\section*{Why does clamping a film remove the elastic attraction between interstitials?}

\subsection*{Question}

I am modelling a lithium insertion oxide as the storage layer of a memory cell. The film sits on a rigid current collector, which prevents it from expanding in its plane. Its top surface is free.

For a free isotropic body I have the elastic part of the lithium chemical potential in the form
\begin{equation}
\mu_{\rm el}=-\gamma\,\frac{K v^2}{\Omega}\,c,\qquad \gamma=\frac{2(1-2\nu)}{3(1-\nu)} ,
\end{equation}
where $c$ is the number of lithium atoms per host atom, $\Omega$ the host volume per host atom, $v$ the volume change per lithium atom, $K$ the bulk modulus and $\nu$ Poisson's ratio. Where does this attraction come from, what does the clamp do to it, and how far does the clamp shift the critical temperature of a lattice gas with $r$ sites per host atom?

\subsection*{Answer}

The attraction comes from the free surfaces. The clamp adds a repulsion of equal size, so the term linear in $c$ vanishes, and the critical temperature falls by $\eta^2Y\Omega r/(2k)$. Here $\eta$ is the linear expansion of the free body per unit $c$, $Y=E/(1-\nu)$ is the biaxial modulus, $E$ is Young's modulus and $k$ is Boltzmann's constant. The derivation follows.

\subsubsection*{1. Premises}

\begin{itemize}
\item The host is linear elastic and isotropic, strains are small, and the elastic constants do not depend on $c$. Volumes and strains refer to the empty host.
\item There are $N$ interstitials and $N_h$ host atoms, so $c=N/N_h$ and the volume is $V=N_h\Omega$. In an oxide, the metal atoms of the host are the ones counted in $N_h$.
\item An interstitial at $\mathbf r_i$ is a centre of dilatation. It couples to the displacement $\mathbf u$ through the energy $-P\,\Delta(\mathbf r_i)$, with $\Delta=\nabla\!\cdot\mathbf u$ and a constant $P$.
\item The elastic energy is replaced by its mean over independent positions, uniformly distributed over the body. Two interstitials never occupy the same point.
\item The free body has no traction on any surface. The film has $\mathbf u=0$ on the collector at $z=0$ and no traction on the top at $z=h$. Its sides slide without friction along rigid walls perpendicular to the collector.
\end{itemize}

\subsubsection*{2. The elastic energy as a sum over pairs}

With $\varepsilon_{ij}$ the strain and $\sigma_{ij}$ the stress that Hooke's law assigns to it, the energy is
\begin{equation}
U=\frac12\int\sigma_{ij}\varepsilon_{ij}\,dV-P\sum_i\Delta(\mathbf r_i).
\end{equation}
The first term is quadratic in $\mathbf u$ and the second is linear. At the minimum the first is therefore minus one half of the second, so that
\begin{equation}
U=-\frac P2\sum_i\Delta(\mathbf r_i).
\end{equation}
The equations are linear, so $\Delta=\sum_j\Delta_j$, where $\Delta_j$ is the dilatation caused by interstitial $j$ alone under the same boundary conditions. Betti's reciprocity theorem gives $\Delta_j(\mathbf r_i)=\Delta_i(\mathbf r_j)$. Hence
\begin{equation}
U=U_{\rm self}-\sum_{i<j}P\,\Delta_j(\mathbf r_i).
\end{equation}
The terms with $i=j$ form $U_{\rm self}$. A finite core size makes them finite, and their mean is $N e_s$ with $e_s$ independent of $N$.

\subsubsection*{3. One interstitial in an infinite medium}

Setting the variation of $U$ to zero for one interstitial at $\mathbf r_1$ gives
\begin{equation}
\partial_j\sigma_{ij}=P\,\partial_i\delta(\mathbf r-\mathbf r_1).
\end{equation}
Try $\mathbf u=\nabla\phi$. For a gradient field the left side is $M\,\partial_i\nabla^2\phi$, where $G$ is the shear modulus and
\begin{equation}
M=K+\frac{4G}{3}=\frac{3(1-\nu)}{1+\nu}\,K.
\end{equation}
The solution that decays at infinity therefore obeys
\begin{equation}
\Delta_\infty=\nabla^2\phi=\frac PM\,\delta(\mathbf r-\mathbf r_1).
\end{equation}
The dilatation vanishes at every other point, so the direct field gives no energy between two distinct interstitials. The volume pushed through any closed surface around the interstitial is
\begin{equation}
v_\infty=\frac PM .
\end{equation}

In a finite body the field is $\Delta_1=\Delta_\infty+\Delta_{\rm im}$. The image part $\Delta_{\rm im}$ makes the total field satisfy the boundary conditions. Let $v_b$ be the volume change of the body caused by one interstitial under the chosen boundary conditions. Then
\begin{equation}
\int\Delta_{\rm im}\,dV=v_b-v_\infty .
\end{equation}

Now average the pair energy over the position of the second interstitial. This gives $-P(v_b-v_\infty)/V$ for each pair. Sections 4 and 5 show that $v_b$ does not depend on where the first interstitial sits, so the average over its position changes nothing. With $N(N-1)/2$ pairs,
\begin{equation}
\langle U\rangle=Ne_s-\frac{N(N-1)}2\,\frac{P(v_b-v_\infty)}V .
\end{equation}
Adding one interstitial at fixed $N_h$ raises the number of pairs by $N$. The elastic chemical potential is thus
\begin{equation}
\mu_{\rm el}=e_s-\frac{P(v_b-v_\infty)}{\Omega}\,c .
\end{equation}
The boundary conditions enter the coefficient of $c$ through $v_b$. From here on, the constant $e_s$ is absorbed into the reference chemical potential.

\subsubsection*{4. The free body}

Every displacement is allowed in a free body, including the uniform expansion $\delta\mathbf u=\epsilon\,\mathbf r/3$ with dilatation $\epsilon$. Virtual work gives
\begin{equation}
\frac{\epsilon}{3}\int\sigma_{kk}\,dV=\epsilon P .
\end{equation}
Since $\sigma_{kk}/3=K\Delta$, the volume change is
\begin{equation}
v_b=v=\frac PK ,
\end{equation}
for any shape of the body and any position of the interstitial. The ratio of the two volumes is $v_\infty/v=K/M=(1+\nu)/[3(1-\nu)]$, and the image part is
\begin{equation}
v-v_\infty=\left[1-\frac{1+\nu}{3(1-\nu)}\right]v=\frac{2(1-2\nu)}{3(1-\nu)}\,v=\gamma v .
\end{equation}
With $P=Kv$ the chemical potential becomes
\begin{equation}
\mu_{\rm el}^{\rm free}=-\gamma\,\frac{Kv^2}{\Omega}\,c .
\end{equation}
For $-1<\nu<1/2$ and $K>0$ this is an attraction: each interstitial dilates the body through its image field, and the next one gains energy from that dilatation.

The expansion coefficient $\eta$ brings in the biaxial modulus. Virtual work with any uniform test strain shows that the mean strain is the same in all directions. Call it $\eta c$. The relative volume change is then $3\eta c=vc/\Omega$, so $v=3\eta\Omega$. With $E=3(1-2\nu)K$,
\begin{equation}
\gamma\,\frac{Kv^2}{\Omega}=\frac{6(1-2\nu)}{1-\nu}\,K\eta^2\Omega=2\eta^2Y\Omega .
\end{equation}

\subsubsection*{5. The clamped film}

Take one interstitial at height $z_1$ inside the film and integrate the $z$ component of the equilibrium equation over the cross-section. The sides carry no shear traction, which leaves
\begin{equation}
\frac{d}{dz}\int\sigma_{zz}\,dA=P\,\delta'(z-z_1).
\end{equation}
The top is free of traction, so $\int\sigma_{zz}\,dA=P\,\delta(z-z_1)$.

Hooke's law reads $\sigma_{zz}=M\varepsilon_{zz}+(K-\tfrac{2G}{3})(\varepsilon_{xx}+\varepsilon_{yy})$. The cross-sectional integral of $\varepsilon_{xx}+\varepsilon_{yy}$ equals the outward displacement integrated around the rim. This is zero at the rigid walls. Therefore
\begin{equation}
M\,\frac{d}{dz}\int u_z\,dA=P\,\delta(z-z_1).
\end{equation}
Integrating from the collector, where $u_z=0$, to the top gives the volume change
\begin{equation}
v_b=\int u_z(h)\,dA=\frac PM=v_\infty .
\end{equation}
This holds for every $z_1$ inside the film. The film gains the same volume per interstitial as a closed surface in the infinite medium, and the mean image dilatation is zero. Hence
\begin{equation}
\mu_{\rm el}^{\rm clamped}=0,\qquad
\mu_{\rm el}^{\rm clamped}-\mu_{\rm el}^{\rm free}=+2\eta^2Y\Omega\,c .
\end{equation}

\subsubsection*{6. The same term from the strain energy of the film}

The clamping term also follows from a uniform film, without any pair sum. At composition $c$ the film would be stress-free at the strain $\eta c$ in all directions. The collector holds the in-plane strain at zero, so the in-plane elastic strain is $-\eta c$. With a free top surface, Hooke's law gives the in-plane stress
\begin{equation}
\sigma_{xx}=\sigma_{yy}=-Y\eta c ,
\end{equation}
which is compressive for $\eta c>0$. Two in-plane directions contribute to the energy density:
\begin{equation}
w=2\cdot\frac12\,(-Y\eta c)(-\eta c)=Y\eta^2c^2 .
\end{equation}
The free uniform body has no macroscopic stress, so $w$ is the energy the clamp adds. Per host atom it is $\Omega w$, and its derivative with respect to $c$ is
\begin{equation}
\frac{d(\Omega w)}{dc}=2\eta^2Y\Omega\,c ,
\end{equation}
in agreement with section 5.

If the film is stress-free on the collector at a composition $c_0$ instead of at $c=0$, the energy density is $Y\eta^2(c-c_0)^2$. The added term is then $2\eta^2Y\Omega(c-c_0)$. It differs by a constant, which does not affect the critical temperature.

\subsubsection*{7. The critical temperature}

Let $\theta=c/r$ be the fraction of filled sites. For $N$ interstitials placed independently on $rN_h$ sites, Stirling's formula gives the configurational free energy per site
\begin{equation}
kT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right],
\end{equation}
with derivative $kT\ln[\theta/(1-\theta)]$. Let there also be a non-elastic attraction with mean-field energy $-\tfrac12a\theta^2$ per site, where $a>0$ is the same for the free and the clamped film. Then
\begin{equation}
\mu=\mu_0+kT\ln\frac{\theta}{1-\theta}-(a+b)\,\theta ,
\end{equation}
\begin{equation}
b_{\rm free}=2\eta^2Y\Omega r,\qquad b_{\rm clamped}=0 .
\end{equation}
One factor $r$ appears in $b_{\rm free}$ because $c=r\theta$.

A uniformly filled film that exchanges lithium with a reservoir is stable against small uniform changes of its filling if $\mu$ rises with $\theta$. The slope is
\begin{equation}
\frac{\partial\mu}{\partial\theta}=\frac{kT}{\theta(1-\theta)}-(a+b).
\end{equation}
The first term has its minimum, $4kT$, at $\theta=1/2$. Define the critical temperature $T_c$ as the temperature below which the slope becomes negative at some filling. Then
\begin{equation}
T_c=\frac{a+b}{4k},
\end{equation}
and the clamp lowers it by
\begin{equation}
T_c^{\rm free}-T_c^{\rm clamped}=\frac{b_{\rm free}}{4k}=\frac{\eta^2Y\Omega r}{2k}.
\end{equation}
For $T<T_c$ the slope is negative between the two fillings
\begin{equation}
\theta_\pm=\frac12\left(1\pm\sqrt{1-\frac{T}{T_c}}\right),
\end{equation}
which solve $\theta(1-\theta)=T/(4T_c)$. These results hold for uniform filling under the premises of section 1 and the mean-field lattice gas of this section.

\subsubsection*{8. Numbers for a lithium insertion film}

Consider a model oxide film on a rigid current collector at 300 K. All its material parameters are assumed:
\begin{itemize}
\item host volume per host metal atom $\Omega=$ 30 \AA$^3$,
\item linear expansion per unit $c$, $\eta=$ 0.01,
\item Young's modulus $E=$ 150 GPa and Poisson's ratio $\nu=$ 0.25,
\item lithium sites per host metal atom $r=$ 2,
\item non-elastic attraction $a=$ 0.095 eV.
\end{itemize}

The derived constants are $Y=$ 200 GPa, $K=$ 100 GPa, $v=$ 0.900 \AA$^3$ and $\gamma=$ 0.444. In the free film the elastic chemical potential is $-c$ times 7.49 meV. The clamp adds the same amount with a positive sign. At half filling the clamped film carries an in-plane compressive stress of 2.00 GPa.

The critical temperatures are
\begin{itemize}
\item free film: $T_c=$ 319 K,
\item clamped film: $T_c=$ 276 K,
\item lowering by the clamp: 43.5 K.
\end{itemize}

The working temperature lies between the two critical temperatures. In the free film the uniform state is unstable for fillings between 0.378 and 0.622. In the clamped film $\partial\mu/\partial\theta$ is positive at every filling, with a minimum of 8.41 meV at $\theta=1/2$. The clamped model film therefore fills continuously at this temperature, whereas the detached film has a range of unstable uniform fillings.

The temperature $T=4T_c\,\theta(1-\theta)$ at which $\partial\mu/\partial\theta$ vanishes is plotted against the filling $\theta$ for the free and the clamped film, with all material parameters held at the values listed above. Below each curve the uniform state is unstable. The line at the working temperature of 300 K crosses the curve of the free film twice but passes above the whole curve of the clamped film.

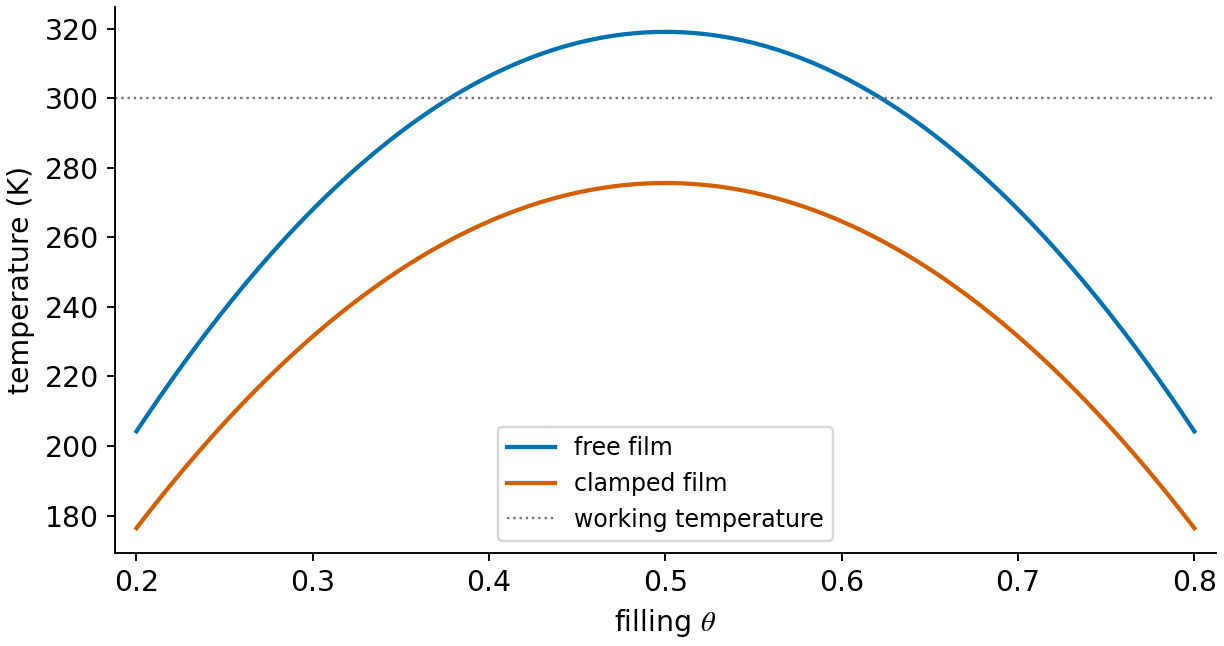

